Question: Why should a free-spinning polishing carrier follow the platen, and how closely?

I am modelling a bench polisher whose carrier has no motor. The wafer is pressed face down on the pad, off the axis of the platen, and the carrier that holds it can turn on a bearing. I want to assume uniform pressure and Coulomb friction with a constant coefficient. But Coulomb friction does not depend on the sliding speed, so I do not see how it can select a rotation speed for the carrier. What torque does the pad exert about the wafer centre in this model? At what speed does the carrier settle if its bearing has some drag, and how long does it take to get there?

Answer

The magnitude of the friction traction does not depend on the sliding speed, but its direction depends on both rotation rates, and the torque comes from the direction. For a wafer of radius R whose centre is a distance e from the platen axis, with pressure P and friction coefficient μ, the torque to first order in the speed mismatch is

T ≈ μPπR⁴(ω_p − ω_w)/(4ω_p e),

where ω_p and ω_w are the angular velocities of platen and wafer. It vanishes at matched speeds, accelerates a slow carrier and brakes a fast one. The derivation below gives this law, a bound on its error, and the motion of a carrier with bearing drag.

1. Premises and conventions

(a) Geometry. The pad is a plane that moves rigidly with the platen, at a constant angular velocity ω_p > 0 about a vertical axis through a point O. The wafer is a rigid disc of radius R, fixed in the carrier, with its whole face on the pad. A spindle holds the carrier's axis vertical, through the wafer centre W, at a fixed distance e > R from O.

(b) Pressure. The contact pressure P is uniform and constant, so the load is N = πR²P. The spindle takes up the sideways force and any tilting moment. No other part of the carrier touches the pad.

(c) Friction. Let v be the velocity of the pad relative to the wafer at a point of contact. The tangential force per unit area on the wafer at that point is

f = μP v/|v|,     (1)

with the same constant μ > 0 at every point and every sliding speed.

(d) Carrier. The carrier and wafer together have moment of inertia J about their axis. For ω_w > 0 the bearing opposes the rotation with a torque T₀ + bω_w, where T₀ ≥ 0 and b ≥ 0 are constants. At rest it can hold a torque up to T₀. While the carrier turns forwards, its equation of motion is therefore

J dω_w/dt = T − T₀ − bω_w,     (2)

where T is the torque of the pad on the wafer about W.

The coordinates are fixed in the laboratory, with origin at W. The x axis points from O through W, so that O is at (−e, 0), and the z axis points up. Angular velocities and torques are positive when counterclockwise as seen from above. Polar coordinates on the wafer are defined by x = r cos θ and y = r sin θ.

2. The sliding velocity

A rigid rotation at angular velocity ω about the point (x₀, 0) gives the point (x, y) the velocity ω(−y, x − x₀). The pad turns about x₀ = −e and the wafer about x₀ = 0, so

pad velocity = ω_p(−y, x + e),
wafer velocity = ω_w(−y, x).

Define the mismatch Δ = ω_p − ω_w and the speed V = ω_p e. Subtracting the second velocity from the first gives

v = (−Δy, V + Δx).     (3)

The sliding is thus a uniform translation at speed V along y, plus a rotation about W at the rate Δ. The rotational part has its largest speed, |Δ|R, at the rim. The signed ratio of the two parts there is

k = ΔR/V = (R/e)(1 − ω_w/ω_p).     (4)

"Small mismatch" will mean |k| ≪ 1.

3. The torque as an integral

The traction on an area element dA has the moment (x f_y − y f_x) dA about W. From (3),

x v_y − y v_x = Vx + Δ(x² + y²) = Vr(cos θ + q),

|v|² = V² + 2VΔr cos θ + Δ²r² = V²D²,

where

q = Δr/V,   D = √(1 + 2q cos θ + q²).

Inserting these in (1) gives the moment per unit area,

x f_y − y f_x = μP r u(q, θ),   with u = (cos θ + q)/D.

Put ρ = r/R, so that q = kρ and dA = R²ρ dρ dθ. The torque is then

T = μPR³ ∫₀¹ ρ² dρ ∫ u(kρ, θ) dθ,     (5)

with θ running from 0 to 2π.

Since D² = (cos θ + q)² + sin²θ, we have |u| ≤ 1. The traction is undefined where v = 0, but by (3) this happens at no more than one point, which has no area and does not affect the integral. The integrand is bounded, and it is continuous in k wherever sin θ ≠ 0, so T is a continuous function of k. The two rotation rates enter (5) through k and in no other way.

4. The sign of the torque, for any mismatch

At matched speeds k = 0 and u = cos θ, whose integral over a full turn is zero. Hence T = 0. In terms of (3), every point of the wafer then sees the same sliding velocity (0, V), and a uniform traction has no moment about the centre of a disc.

For other values of k, differentiate u at fixed θ. Because ∂D/∂q = (cos θ + q)/D,

∂u/∂q = [D² − (cos θ + q)²]/D³ = sin²θ/D³.     (6)

This is positive wherever sin θ ≠ 0, that is, everywhere on the wafer apart from one diameter. The integrand of (5) therefore increases with k, and T is a strictly increasing function of k. Together with T = 0 at k = 0, this proves that T has the sign of ω_p − ω_w for a mismatch of any size, and that matched speed is the one state of zero pad torque.

The substitution θ → θ + π gives u(−q, θ + π) = −u(q, θ), so T is odd in k. As k → +∞, u tends to 1 at every point with r > 0, and (5) tends to 2πμPR³/3 = (2/3)μNR. The torque therefore rises continuously from −(2/3)μNR to +(2/3)μNR as k runs through all real values, with no jump at Δ = 0.

5. The torque at small mismatch

For |k| ≪ 1, the expression for |v|² in section 3 gives

1/|v| = (1/V)[1 − Δx/V + O(k²)].

Multiply this by (3). In the y component the factor 1 + Δx/V cancels against 1 − Δx/V to first order. The x component is already of first order. Thus

f = μP(−Δy/V, 1) + μP·O(k²).     (7)

The part of the mismatch velocity that lies along the main sliding direction changes the sliding speed, to which (1) does not respond. The part that lies across it turns the traction through the small angle Δy/V. For Δ > 0 the traction tilts towards −x on the half y > 0 and towards +x on the half y < 0, and these two tilts form a counterclockwise couple.

From (7), the moment per unit area is

x f_y − y f_x = μP(x + Δy²/V),

to first order. The integral of x over the disc is zero by symmetry. The integral of y² is

∫ y² dA = ∫₀ᴿ r³ dr ∫ sin²θ dθ = (R⁴/4)·π.

Writing T₁ for the first-order torque, we obtain

T₁ = μPπR⁴(ω_p − ω_w)/(4ω_p e).     (8)

This has the form of a viscous coupling between carrier and platen,

T₁ = Γ(ω_p − ω_w),   Γ = μPπR⁴/(4ω_p e) = μNR²/(4ω_p e).

The coefficient Γ is inversely proportional to the platen speed, because a given mismatch turns a faster sliding velocity through a smaller angle. In terms of the fractional lag s = 1 − ω_w/ω_p, the same law reads

T₁ = T_s s,   T_s = Γω_p = μNR²/(4e),

and the torque scale T_s does not depend on the platen speed.

The integral of y over the disc also vanishes, so the net force from (7) is μN along y, with no first-order correction. By premise (b) the spindle carries this force.

6. The error of the linear law

For 0 < k ≤ 1 the double integral (5) can be reduced to a single one. Put a = V/Δ = R/k. Equation (3) becomes v = Δ(−y, x + a), which is a pure rotation about the point C = (−a, 0). Since a ≥ R, this point lies outside the wafer or on its rim.

Take polar coordinates ℓ and φ about C, so that x = ℓ cos φ − a and y = ℓ sin φ. Then v = Δℓ(−sin φ, cos φ), and the traction is f = μP(−sin φ, cos φ). Its moment per unit area, still taken about W, is

x f_y − y f_x = μP(ℓ − a cos φ).

The rim x² + y² = R² has the equation ℓ² − 2aℓ cos φ + a² = R². A ray from C with |sin φ| ≤ k, directed towards the wafer, therefore enters and leaves it at

ℓ = a cos φ ∓ w,   w = √(R² − a² sin²φ).

The area element is ℓ dℓ dφ. With ξ = ℓ − a cos φ, which runs from −w to w, the integral along the ray is

∫ ξ(ξ + a cos φ) dξ = 2w³/3,

because the term odd in ξ drops out. Hence T = (2/3)μP ∫ w³ dφ.

Now substitute sin φ = k sin ψ, with ψ running from −π/2 to π/2. This gives w = R cos ψ and dφ = k cos ψ dψ/√(1 − k² sin²ψ). The integrand is even in ψ, so

T = (4/3)μPR³k ∫ cos⁴ψ dψ/√(1 − k² sin²ψ),

where this and the following integrals over ψ run from 0 to π/2. By (4) and (8), T₁ = πμPR³k/4. Dividing one by the other,

T = T₁H(k),   H(k) = (16/(3π)) ∫ cos⁴ψ dψ/√(1 − k² sin²ψ).     (9)

Both T and T₁ are odd in k, so (9) holds for −1 ≤ k ≤ 1.

Expand the inverse square root by the binomial series,

1/√(1 − k² sin²ψ) = 1 + (1/2)k² sin²ψ + (3/8)k⁴ sin⁴ψ + …

All its terms are non-negative, which allows integration term by term. The integrals of cos⁴ψ, cos⁴ψ sin²ψ and cos⁴ψ sin⁴ψ are 3π/16, π/32 and 3π/256. Therefore

H(k) = 1 + k²/12 + 3k⁴/128 + …,     (10)

with every coefficient positive. The leading term, H(0) = 1, confirms (8) by a second route.

At k = 1 the integrand in (9) reduces to cos³ψ, whose integral is 2/3, so H(1) = 32/(9π). By (10), the ratio (H − 1)/k² increases with k². It therefore lies between its limit 1/12 at k = 0 and its value at k = 1:

1 + k²/12 ≤ T/T₁ ≤ 1 + ck²,   c = 32/(9π) − 1 ≈ 0.132,     (11)

for 0 < |k| ≤ 1. The linear law underestimates the magnitude of the torque, and the correction is at most the fraction ck² of T₁. In particular, the correction is at most 1 % for |k| ≤ 0.275.

A carrier that turns at any speed between rest and the platen speed has 0 ≤ k ≤ R/e < 1, by (4) and premise (a). The bound (11) thus covers the whole spin-up from rest.

The comparison of the full torque (5) with the linear law (8) is plotted below in units of μNR, in which both depend on k alone and the linear law is the straight line k/4. Between the marks at k = ±1, where (11) holds, the two stay close, and the full torque exceeds the linear one in magnitude by at most 13.2 %. At larger mismatch the full torque levels off towards the limits ±(2/3)μNR found in section 4, while the linear law grows without bound.

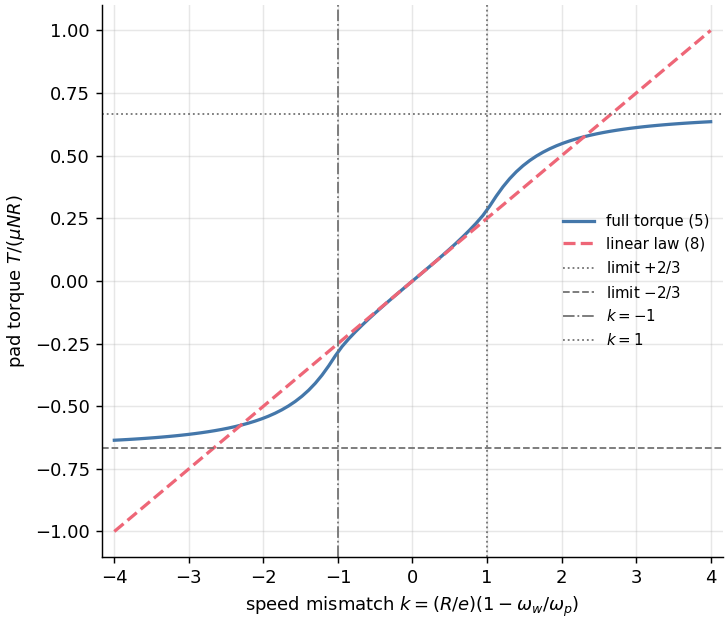

The series also bounds the slope of the torque. The derivative of kH(k) is 1 + k²/4 + …, with no negative term, so

dT/dΔ = Γ d(kH)/dk ≥ Γ   for |k| < 1.     (12)

7. The free carrier with bearing drag

Add the premise T_s > T₀. At rest the pad torque is T_s H(R/e), which is at least T_s, so it overcomes the bearing and the carrier starts to turn.

By section 4, the right-hand side of (2) is a continuous, strictly decreasing function of ω_w. It is positive at ω_w = 0. At ω_w = ω_p it equals −(T₀ + bω_p), which is negative if the bearing has any drag. It therefore has one zero ω*, lying between 0 and ω_p. Below ω* the carrier accelerates and above ω* it slows down, so it approaches ω* from every initial speed ω_w ≥ 0.

Without drag the zero is at ω* = ω_p, and the carrier synchronises with the platen. With drag it has to lag, because the pad supplies no torque at matched speeds.

To find the speed and the rate of approach, use (8) in (2):

J dω_w/dt = (Γω_p − T₀) − (Γ + b)ω_w.     (13)

This is a linear equation with constant coefficients, and its solution is

ω_w(t) = ω₁ + [ω_w(0) − ω₁] exp(−t/τ),
ω₁ = (Γω_p − T₀)/(Γ + b),   τ = J/(Γ + b).     (14)

Using Γω_p = T_s, the steady fractional lag in the linear law is

s₁ = 1 − ω₁/ω_p = (T₀ + bω_p)/(T_s + bω_p).     (15)

At fixed T₀, b and ω_p, this lag falls as T_s = μPπR⁴/(4e) rises. A higher pressure, a higher friction coefficient, a larger wafer or a smaller offset each brings the carrier closer to the platen speed. The dependence on platen speed is

ds₁/dω_p = b(T_s − T₀)/(T_s + bω_p)².

For b > 0 the fractional lag grows with platen speed. For b = 0 it is T₀/T_s at every platen speed.

The results of section 6 bound the error of (15). With the full torque (9), the steady lag s* = 1 − ω*/ω_p satisfies T_s s* H(k*) = T₀ + bω_p(1 − s*), where k* = s*R/e. Rearranging,

s* = (T₀ + bω_p)/[T_s H(k*) + bω_p].     (16)

Since H ≥ 1, we have s* ≤ s₁. It follows that k* ≤ k₁, where k₁ = s₁R/e, and then (11) gives H(k*) ≤ 1 + ck₁². The denominator of (16) is thus at most 1 + ck₁² times that of (15), and

s₁/(1 + ck₁²) ≤ s* ≤ s₁.     (17)

The time constant τ also gives a bound for the full equation of motion. Let δ = |ω_w − ω*|, with ω_w between 0 and ω_p. By (12), the right-hand side of (2) falls with ω_w at a slope of at least Γ + b in magnitude, and it is zero at ω*. The mean value theorem then gives dδ/dt ≤ −δ/τ, so

δ(t) ≤ δ(0) exp(−t/τ).

A carrier released from rest is therefore within a fraction ε of its final speed after a time of at most τ ln(1/ε).

8. What the lag does to the removal rate

Add Preston's law as a premise: the local removal rate is KP|v|, with K a constant. In the steady state the carrier turns uniformly at ω* > 0, so a material point at radius r spends equal times at all angles θ. Its removal rate averaged over one turn is KPV times the mean of D over θ.

Expanding the square root in powers of q gives

D = 1 + q cos θ + (q²/2) sin²θ + O(q³).

The mean of cos θ is zero and the mean of sin²θ is 1/2. The mean of D is even in q, by the substitution θ → θ + π, so it has no cubic term. With q = kr/R,

mean removal rate = KPV[1 + (k²/4)(r/R)² + O(k⁴)].     (18)

The centre is polished at the rate KPV whatever the lag. The rim is polished faster by the fraction k²/4, to leading order. A lag of first order thus produces a non-uniformity of second order.

9. Numerical illustration

Take a bench polisher with wafer radius R = 50 mm, offset e = 80 mm, pressure P = 20 kPa and platen speed ω_p = 6 rad/s. The following are assumed parameters of a model pad and carrier, and the results belong to that model:

friction coefficient μ = 0.4
moment of inertia J = 0.01 kg·m²
constant bearing drag T₀ = 0.02 N·m
viscous bearing coefficient b = 0.003 N·m·s

The load is N = 157 N, and the sliding speed at the wafer centre is V = 0.480 m/s. The coupling coefficient is Γ = 0.0818 N·m·s and the torque scale is T_s = 0.491 N·m. This exceeds T₀, so the carrier starts from rest.

At three stages of the spin-up, the linear law (8) and the full torque (9) give:

ω_w = 0:   k = 0.6250,   T₁ = 0.4909 N·m,   T = 0.5090 N·m
ω_w = ω_p/2:   k = 0.3125,   T₁ = 0.2454 N·m,   T = 0.2475 N·m
ω_w = 9ω_p/10:   k = 0.06250,   T₁ = 0.04909 N·m,   T = 0.04910 N·m

The relative correction is largest at rest, where it is 3.69 % of T₁.

From (14), the time constant is τ = 0.118 s, so the carrier is within 1 % of its final speed no later than 0.543 s after release. The linear law puts that speed at ω₁ = 5.55 rad/s, where the pad torque and the bearing drag balance at 0.0367 N·m.

The lag from (15) is s₁ = 7.4675 %, which corresponds to k₁ = 0.0467. By (17), the lag with the full torque lies between 7.4653 % and 7.4675 %. Solving (16) by repeated substitution, starting from s₁, gives s* = 7.4662 %, inside these bounds.

The model carrier therefore runs 7.47 % slower than the platen, and by (18) this lag makes the removal rate at the rim 0.054 % higher than at the centre.